Dear colleague,

When you vary the flow through a well-mixed discharge at fixed pressure, temperature and feed composition, the radical density passes through a single maximum, provided that the dissociation and loss frequencies stay fixed and that some of the radical loss is irreversible. I derive here the position, height and width of that maximum, show how it depends on the premises, and finish with numbers for a model of dilute F$_2$ in N$_2$ etching tungsten residues.

\paragraph{Premises.}
Density means number density throughout. The reactor has volume $V$ and holds an ideal gas at pressure $p$ and temperature $T$. I make five assumptions.

First, the gas is well mixed: each density is uniform over $V$, and the exhaust carries away gas of the same composition as the interior.

Second, the feed is a small mole fraction $x$ in a carrier gas that takes no part in the radical chemistry, and I work in the dilute limit, in which the reactions leave the volume flow unchanged. One volume flow $Q$, measured at $p$ and $T$, then describes both inlet and outlet. The residence time and the inlet density of the feed are
\begin{equation}
\tau=\frac{V}{Q},\qquad N=\frac{xp}{k_BT},
\label{eq:def}
\end{equation}
where $k_B$ is Boltzmann's constant. Thus $N$ is the density that the feed would have in the reactor with the discharge off. If your flow controller reads a total flow $Q_0$ referred to a standard pressure $p_0$ and temperature $T_0$, the ideal gas law gives
\begin{equation}
Q_0=\frac{V}{\tau}\,\frac{p}{p_0}\,\frac{T_0}{T}.
\label{eq:flow}
\end{equation}
To scan $\tau$ at fixed $N$, you change $Q_0$ at fixed $x$ and $T$ and adjust the pumping so that $p$ stays the same.

Third, each feed molecule dissociates with probability $K>0$ per unit time, and each dissociation releases on average $\nu$ radicals. For electron impact, $K$ is the product of the electron density and the dissociation rate coefficient.

Fourth, each radical is lost by reaction with probability $W>0$ per unit time. This loss is irreversible, by which I mean that its products give back neither radicals nor feed. Removal by the pump is counted separately and is not part of $W$.

Fifth, $K$, $W$ and $\nu$ are constants: they depend neither on time, nor on $\tau$, nor on the densities of feed and radicals.

\paragraph{The loss frequency of a surface.}
To connect $W$ with your chamber, suppose that the radicals, of mass $m$, have a Maxwellian velocity distribution at $T$ right up to the surfaces. Let $r$ be their density and $v$ their velocity component toward a surface. The number striking unit area in unit time is
\begin{equation}
r\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv=\frac{rc}{4},
\qquad c=\sqrt{\frac{8k_BT}{\pi m}}.
\label{eq:flux}
\end{equation}
If surface $j$ has area $A_j$ and consumes an incident radical irreversibly with probability $\gamma_j$, it removes $\gamma_jA_jrc/4$ radicals per unit time. Summing over the surfaces and dividing by the number $rV$ of radicals present gives
\begin{equation}
W=\frac{c}{4V}\sum_j\gamma_jA_j .
\label{eq:W}
\end{equation}
With constant areas and probabilities this loss satisfies the fourth and fifth premises.

\paragraph{The two balances.}
Let $n$ be the feed density in the reactor. In unit time $NQ$ feed molecules enter, $nQ$ leave through the exhaust and $KnV$ dissociate. No radicals enter with the feed; in unit time $\nu KnV$ are made, $rQ$ leave through the exhaust and $WrV$ react. Dividing each count by $V$ and using $Q/V=1/\tau$, we have
\begin{equation}
\frac{dn}{dt}=\frac{N-n}{\tau}-Kn,
\label{eq:n}
\end{equation}
\begin{equation}
\frac{dr}{dt}=\nu Kn-\frac{r}{\tau}-Wr.
\label{eq:r}
\end{equation}
I mark steady values with a bar. Setting the left side of \eqref{eq:n} to zero and multiplying by $\tau$ gives $N=(1+K\tau)\bar n$. The same operation on \eqref{eq:r} gives $\nu K\tau\bar n=(1+W\tau)\bar r$. Substituting the first relation into the second yields
\begin{equation}
\bar n=\frac{N}{1+K\tau},\qquad
\bar r=\frac{\nu NK\tau}{(1+K\tau)(1+W\tau)}.
\label{eq:steady}
\end{equation}

The radical density is a product of two probabilities and the density $\nu N$ of radicals that the feed could supply:
\begin{equation}
\bar r=\nu NXS,\qquad X=\frac{K\tau}{1+K\tau},\qquad S=\frac{1}{1+W\tau}.
\label{eq:XS}
\end{equation}
A feed molecule faces dissociation at frequency $K$ and pumping at frequency $1/\tau$, so $X=K/(K+1/\tau)$ is the probability that it dissociates before it leaves. A radical faces reaction at frequency $W$ and pumping at frequency $1/\tau$, so $S$ is the probability that it leaves before it reacts. Lengthening $\tau$ raises $X$ and lowers $S$.

\paragraph{The steady state is reached from any start.}
Write $n=\bar n+\delta n$ and $r=\bar r+\delta r$, and define $\lambda_n=K+1/\tau$ and $\lambda_r=W+1/\tau$. Because the balances are linear, deviations of any size obey
\begin{equation}
\frac{d\,\delta n}{dt}=-\lambda_n\,\delta n,\qquad
\frac{d\,\delta r}{dt}=\nu K\,\delta n-\lambda_r\,\delta r.
\end{equation}
The first equation gives $\delta n=\delta n(0)e^{-\lambda_nt}$. Insert this in the second, multiply by $e^{\lambda_rt}$ and integrate from $0$ to $t$. Since $\lambda_r-\lambda_n=W-K$, the result is
\begin{equation}
\delta r=\delta r(0)\,e^{-\lambda_rt}
+\nu K\,\delta n(0)\,\frac{e^{-\lambda_nt}-e^{-\lambda_rt}}{W-K}.
\label{eq:transient}
\end{equation}
For $K=W$ the fraction is replaced by its limit $te^{-\lambda_nt}$. Both decay rates are positive, so every initial state tends to \eqref{eq:steady}. After a change of flow, the time constants that govern your wait are $1/\lambda_n$ and $1/\lambda_r$, and both are shorter than the new residence time.

\paragraph{The maximum.}
Expand the denominator of $\bar r$ in \eqref{eq:steady} and divide numerator and denominator by $\tau$:
\begin{equation}
\bar r=\frac{\nu NK}{D},\qquad D=\frac1\tau+K+W+KW\tau .
\label{eq:D}
\end{equation}
At fixed $N$ the numerator is constant, so the largest $\bar r$ belongs to the smallest $D$. Adding and subtracting $2\sqrt{KW}$ completes two squares:
\begin{equation}
D=\left(\sqrt K+\sqrt W\right)^2+\left(\frac{1}{\sqrt\tau}-\sqrt{KW\tau}\right)^2 .
\label{eq:squares}
\end{equation}
The first square does not contain $\tau$. The second is non-negative and vanishes if and only if $KW\tau^2=1$. The radical density therefore has a unique global maximum, whose position and height are
\begin{equation}
\boxed{\;\tau_*=\frac{1}{\sqrt{KW}},\qquad
r_*=\frac{\nu NK}{\left(\sqrt K+\sqrt W\right)^2}\;}
\label{eq:result}
\end{equation}
The optimum residence time is the geometric mean of the dissociation time $1/K$ and the radical reaction time $1/W$.

To exclude a secondary maximum, take the logarithmic derivative of \eqref{eq:steady}:
\begin{equation}
\frac{d\ln\bar r}{d\ln\tau}=\frac{1}{1+K\tau}-\frac{W\tau}{1+W\tau}
=\frac{1-KW\tau^2}{(1+K\tau)(1+W\tau)}.
\label{eq:slope}
\end{equation}
It is positive for every $\tau<\tau_*$ and negative for every $\tau>\tau_*$. As $\tau\to0$, the density approaches zero as $\nu NK\tau$, because the feed is swept out before it dissociates. As $\tau\to\infty$, it approaches zero as $\nu N/(W\tau)$: the feed is then fully dissociated, and the dwindling supply $\nu N/\tau$ is balanced by the reactive loss $W\bar r$.

\paragraph{Where the feed goes at the optimum.}
Introduce the ratio $s=\sqrt{W/K}$. At the optimum $K\tau_*=1/s$ and $W\tau_*=s$, so \eqref{eq:XS} becomes
\begin{equation}
X_*=S_*=\frac{1}{1+s},\qquad r_*=\frac{\nu N}{(1+s)^2}.
\label{eq:opt}
\end{equation}
The probability of dissociation and the probability of survival are equal there. Multiplying the steady form of \eqref{eq:n} by $\nu$ and adding the steady form of \eqref{eq:r} eliminates the dissociation term and gives the conservation law
\begin{equation}
\nu N=\nu\bar n+\bar r+W\tau\bar r .
\label{eq:budget}
\end{equation}
Its three terms are the radicals that leave still bound in feed molecules, those that leave free, and those that react. At the optimum their shares of $\nu N$ are $s/(1+s)$, $1/(1+s)^2$ and $s/(1+s)^2$, respectively.

The height in \eqref{eq:opt} depends on the two frequencies through their ratio. If you double both, the peak keeps its height and moves to half the residence time. If you change one of them and readjust the flow to stay at the peak, differentiation of \eqref{eq:opt} gives
\begin{equation}
\frac{\partial\ln r_*}{\partial\ln K}=-\frac{\partial\ln r_*}{\partial\ln W}=\frac{s}{1+s}.
\end{equation}
A small fractional reduction of the loss frequency thus gains you as much as the same fractional increase of the dissociation frequency.

\paragraph{The width of the maximum.}
Put $u=\ln(\tau/\tau_*)$. Then $1/\sqrt\tau=(KW)^{1/4}e^{-u/2}$ and $\sqrt{KW\tau}=(KW)^{1/4}e^{u/2}$, so the second square in \eqref{eq:squares} equals $4\sqrt{KW}\sinh^2(u/2)$. Dividing $D$ by its minimum gives
\begin{equation}
\frac{\bar r}{r_*}=\frac{1}{1+\beta\sinh^2(u/2)},\qquad \beta=\frac{4s}{(1+s)^2}.
\label{eq:shape}
\end{equation}
This function is even in $u$. On a logarithmic time axis the peak is symmetric, and two residence times that give the same radical density have $\tau_*$ as their geometric mean. You can therefore locate the optimum from two points of equal radical density, one on each flank.

Setting $\bar r/r_*=f$, with $0<f<1$, and solving for $u$ shows that the density is at least a fraction $f$ of its peak in the window
\begin{equation}
\tau_*e^{-u_f}\le\tau\le\tau_*e^{u_f},\qquad
u_f=2\,\mathrm{arsinh}\sqrt{\frac{1-f}{f\beta}} .
\label{eq:window}
\end{equation}
Since $1-\beta=(1-s)^2/(1+s)^2$, we have $\beta\le1$, and the peak is narrowest when $K=W$. If you miss the optimum by a factor of two in either direction, $\sinh^2(u/2)=(2+1/2-2)/4=1/8$, and you keep at least $8/9$ of the peak density whatever the values of $K$ and $W$.

\paragraph{What a flow scan determines.}
Suppose that your detector gives a signal $I$ proportional to $\bar r$, with a constant but unknown gain. By \eqref{eq:steady}, $\tau/I$ is a quadratic in $\tau$:
\begin{equation}
\frac{\tau}{I}=b_0+b_1\tau+b_2\tau^2,\qquad
\frac{b_1}{b_0}=K+W,\qquad \frac{b_2}{b_0}=KW .
\label{eq:fit}
\end{equation}
The gain cancels in the two ratios. Hence $\tau_*=\sqrt{b_0/b_2}$, and $K$ and $W$ are the two roots $z$ of $b_0z^2-b_1z+b_2=0$. Exchanging $K$ and $W$ leaves both ratios unchanged, so the scan cannot tell you which root is which. A measurement of the remaining feed settles the assignment, because $N/\bar n=1+K\tau$ does not contain $W$.

\paragraph{The role of mixing.}
A second derivation of \eqref{eq:steady} shows where the first premise enters. Follow a portion of gas that came in a time $t$ ago; since all reactions are of first order, it evolves independently of the other portions. Its feed density is $Ne^{-Kt}$, and its radical density $r_p$ obeys $dr_p/dt=\nu KNe^{-Kt}-Wr_p$ with $r_p(0)=0$. The integrating factor $e^{Wt}$ gives, for $K\ne W$,
\begin{equation}
r_p(t)=\nu NK\,\frac{e^{-Kt}-e^{-Wt}}{W-K}.
\label{eq:parcel}
\end{equation}
The gas admitted during an interval $dt$ makes up a fraction $dt/\tau$ of the contents. In a well-mixed reactor the exhaust removes it at frequency $1/\tau$ regardless of its age, so a fraction $e^{-t/\tau}$ of it remains after a time $t$. Averaging over ages gives
\begin{equation}
\int_0^\infty r_p(t)\,e^{-t/\tau}\,\frac{dt}{\tau}
=\frac{\nu NK}{W-K}\left(\frac{1}{1+K\tau}-\frac{1}{1+W\tau}\right)=\bar r ,
\end{equation}
because the bracket equals $(W-K)\tau/[(1+K\tau)(1+W\tau)]$.

If instead the gas passed through without mixing, every portion staying for the same time $t$, the exit density would be $r_p(t)$ itself. Its derivative vanishes when $Ke^{-Kt}=We^{-Wt}$, that is, at
\begin{equation}
t_p=\frac{\ln(K/W)}{K-W}=\tau_*\,\frac{y}{\sinh y},\qquad y=\frac12\ln\frac KW .
\end{equation}
For $K\ne W$ we have $y/\sinh y<1$, so the unmixed optimum is shorter than $\tau_*$. The geometric mean in \eqref{eq:result} thus rests on the mixing premise.

\paragraph{The role of the quantities held fixed.}
Suppose that you lengthen $\tau$ by throttling the pump while the number of feed molecules admitted per unit time, $\Phi=NQ$, stays fixed. Then $N=\Phi\tau/V$ grows in proportion to $\tau$, which adds one to the slope \eqref{eq:slope}. With $K$ and $W$ still constant,
\begin{equation}
\left.\frac{d\ln\bar r}{d\ln\tau}\right|_\Phi=\frac{1}{1+K\tau}+\frac{1}{1+W\tau}>0 ,
\end{equation}
and such a scan has no maximum.

Suppose next that $N$ is fixed but that the frequencies respond to the flow, with logarithmic slopes $a_K=d\ln K/d\ln\tau$ and $a_W=d\ln W/d\ln\tau$. Since $X$ depends on $K\tau$ and $S$ on $W\tau$, the chain rule gives
\begin{equation}
\frac{d\ln\bar r}{d\ln\tau}=\frac{1+a_K}{1+K\tau}-\frac{(1+a_W)W\tau}{1+W\tau}.
\end{equation}
At a point where $KW\tau^2=1$ this slope equals $(a_K-a_W)s/(1+s)$. That point is therefore no longer stationary unless $a_K=a_W$, and its slope tells you in which direction the density rises.

\paragraph{The role of dilution.}
Let the feed molecule consist of $\nu$ identical atoms, which are the radicals, and let each lost radical produce at most one gas molecule. Every feed molecule that enters then accounts for between zero and $\nu$ particles in the exhaust, while the number of carrier molecules is conserved. At common $p$ and $T$, volume flow is proportional to particle flow, so the outlet flow $Q$ and the inlet flow $Q_{\rm in}$ satisfy
\begin{equation}
1-x\le\frac{Q}{Q_{\rm in}}\le1+(\nu-1)x .
\label{eq:dilute}
\end{equation}
With $\tau$ defined by the outlet flow, the one change in the steady balances is that the supply $NQ$ becomes $NQ_{\rm in}$. At given $\tau$, $K$ and $W$, the density $\bar r$ is therefore multiplied by $Q_{\rm in}/Q$, a factor between $1/[1+(\nu-1)x]$ and $1/(1-x)$. Both bounds tend to one as $x\to0$, which is the dilute limit of the second premise.

\paragraph{The role of irreversibility.}
For the same kind of feed, add a first-order recombination of frequency $G$ that turns $\nu$ radicals back into one feed molecule, as when fluorine atoms form F$_2$ on a wall. For a wall process, $G$ is given by \eqref{eq:W} with the recombination probability in place of $\gamma_j$. The steady balances become
\begin{equation}
\frac{N-\bar n}{\tau}-K\bar n+\frac{G\bar r}{\nu}=0,\qquad
\nu K\bar n-\left(\frac1\tau+W+G\right)\bar r=0 .
\end{equation}
Recombination cancels when we add $\nu$ times the first equation to the second, so \eqref{eq:budget} still holds. The second equation gives $\nu\bar n=[1+(W+G)\tau]\bar r/(K\tau)$. Inserting this in \eqref{eq:budget} and multiplying by $K$ gives $\nu NK=(1/\tau+W+G+K+KW\tau)\bar r$, or
\begin{equation}
\bar r=\frac{\nu NK}{D+G},\qquad
\max_\tau\bar r=\frac{\nu NK}{\left(\sqrt K+\sqrt W\right)^2+G}.
\label{eq:recomb}
\end{equation}
The constant $G$ does not move the minimum of the denominator. Recombination to feed therefore lowers the peak but leaves it at $1/\sqrt{KW}$, where $W$ counts the irreversible loss alone. In the fit \eqref{eq:fit} it changes $b_1/b_0$ to $K+W+G$ and leaves $b_2/b_0$ as it was, so the roots no longer give $K$ and $W$, although $\sqrt{b_0/b_2}$ still gives $\tau_*$. If $W=0$, the denominator $1/\tau+K+G$ falls steadily with $\tau$, and the density rises toward $\nu NK/(K+G)$ without passing through a maximum. Within this model, a finite optimum requires an irreversible loss.

\paragraph{Etch rate and end point.}
Return to $G=0$, and let the surfaces be a wall of area $A_w$ and a residue of constant exposed area $A_t$, with probabilities $\gamma_w$ and $\gamma_t$. By \eqref{eq:W}, $W=W_w+W_t$, with one term for each surface. If the removal of one residue atom consumes $q$ radicals, \eqref{eq:flux} gives the number of atoms removed per unit area and time as
\begin{equation}
\Gamma=\frac{\gamma_tc\,\bar r}{4q}.
\label{eq:etch}
\end{equation}
This is a constant multiple of $\bar r$, so the etch rate peaks at the same $\tau_*$. Because the residue contributes to $W$, a larger exposed area shortens $\tau_*$ and lowers the peak rate per unit area.

When the residue has cleared, $W$ drops to $W_w$. At unchanged $\tau$ and $K$, the factor $X$ in \eqref{eq:XS} stays the same and $S$ rises, so the steady radical density increases by the fraction
\begin{equation}
\Delta=\frac{1+W\tau}{1+W_w\tau}-1=\frac{W_t\tau}{1+W_w\tau}.
\label{eq:end}
\end{equation}
This end-point step grows steadily with $\tau$ toward $W_t/W_w$. Working beyond $\tau_*$ thus gives you a larger fractional step at the cost of a lower etch rate.

\paragraph{Illustration: dilute F$_2$ in N$_2$ over tungsten residues.}
Take a chamber of volume 0.01~m$^3$ at 50~Pa and 400~K, fed with a mole fraction 0.01 of F$_2$ in N$_2$. Each dissociation gives two fluorine atoms of mass 19~amu, so $\nu=2$. I assume a dissociation frequency of 20~s$^{-1}$, an exposed tungsten area of 30~cm$^2$ with a reaction probability of 0.01, and a wall area of 0.3~m$^2$ with an irreversible loss probability of 0.0002. I also assume that the nitrogen is inert and that the tungsten leaves as a hexafluoride that is not dissociated again, so that each tungsten atom removed consumes an assumed number $q$ of 6 fluorine atoms. These are assumed parameters of a model, and the results below belong to that model rather than to tungsten or to a real wall.

Equation \eqref{eq:def} gives an inlet density of 9.05 × 10¹³~cm$^{-3}$, and \eqref{eq:flux} gives a mean speed of 668~m/s. By \eqref{eq:W}, the wall contributes 1.00~s$^{-1}$ and the tungsten 0.501~s$^{-1}$ to a total loss frequency of 1.50~s$^{-1}$, which makes $s$ equal to 0.274. From \eqref{eq:result}, the optimum residence time is 0.182~s and the peak fluorine density is 1.12 × 10¹⁴~cm$^{-3}$. By \eqref{eq:flow}, you reach it with a total flow of 1110~sccm, where one sccm is one cubic centimetre per minute at 273.15~K and one atmosphere. The slower of the two time constants in \eqref{eq:transient} is then 0.143~s.

The residence time is varied on a logarithmic axis in the plot, which shows the two probabilities in \eqref{eq:XS} and their product $\bar r/\nu N$ at fixed $N$, with $K$ held at 20~s$^{-1}$ and $W$ at 1.50~s$^{-1}$. The product follows the rising dissociation probability $X$ at short residence times and the falling survival probability $S$ at long ones. Its peak, of height 0.616, is symmetric about $\tau_*$, where $X$ and $S$ cross at the value 0.785.

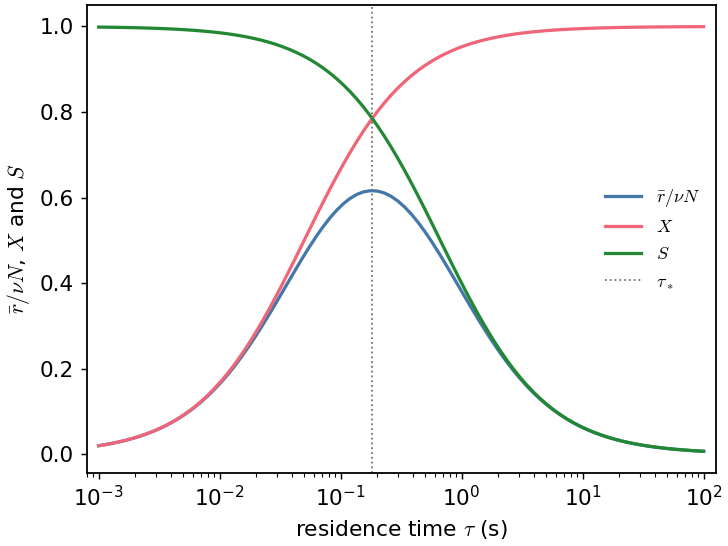

At this flow, 21.5\% of the fluorine leaves as undissociated F$_2$, 61.6\% leaves as free atoms, and 16.9\% reacts on the tungsten and the wall. The table compares the optimum with residence times four times shorter and four times longer.

\begin{center}
\begin{tabular}{cccccc}
$\tau/\tau_*$ & $Q_0$ (sccm) & $X$ & $S$ & $\bar r/N$ & $\Delta$ (\%)\\
\hline
$1/4$ & 4430 & 0.477 & 0.936 & 0.893 & 2.18\\
$1$ & 1110 & 0.785 & 0.785 & 1.23 & 7.72\\
$4$ & 277 & 0.936 & 0.477 & 0.893 & 21.1
\end{tabular}
\end{center}

The first and last rows have the same radical density, as \eqref{eq:shape} requires, but the last has the larger end-point step. With $\beta$ equal to 0.675, the window \eqref{eq:window} in which the density stays at or above nine tenths of its peak extends from 0.0828~s to 0.402~s. By \eqref{eq:dilute}, the change of volume flow caused by the reactions multiplies the densities by a factor between 0.990 and 1.010. If the wall also recombined atoms to F$_2$ with an assumed probability of 0.0004, $G$ would be 2.00~s$^{-1}$, and by \eqref{eq:recomb} the peak would fall to 94.2\% of its height at the same residence time. Without that recombination, \eqref{eq:etch} gives the model's greatest etch rate at this inlet density: 31.0 tungsten atoms per square nanometre per second, at a residence time of 0.182~s.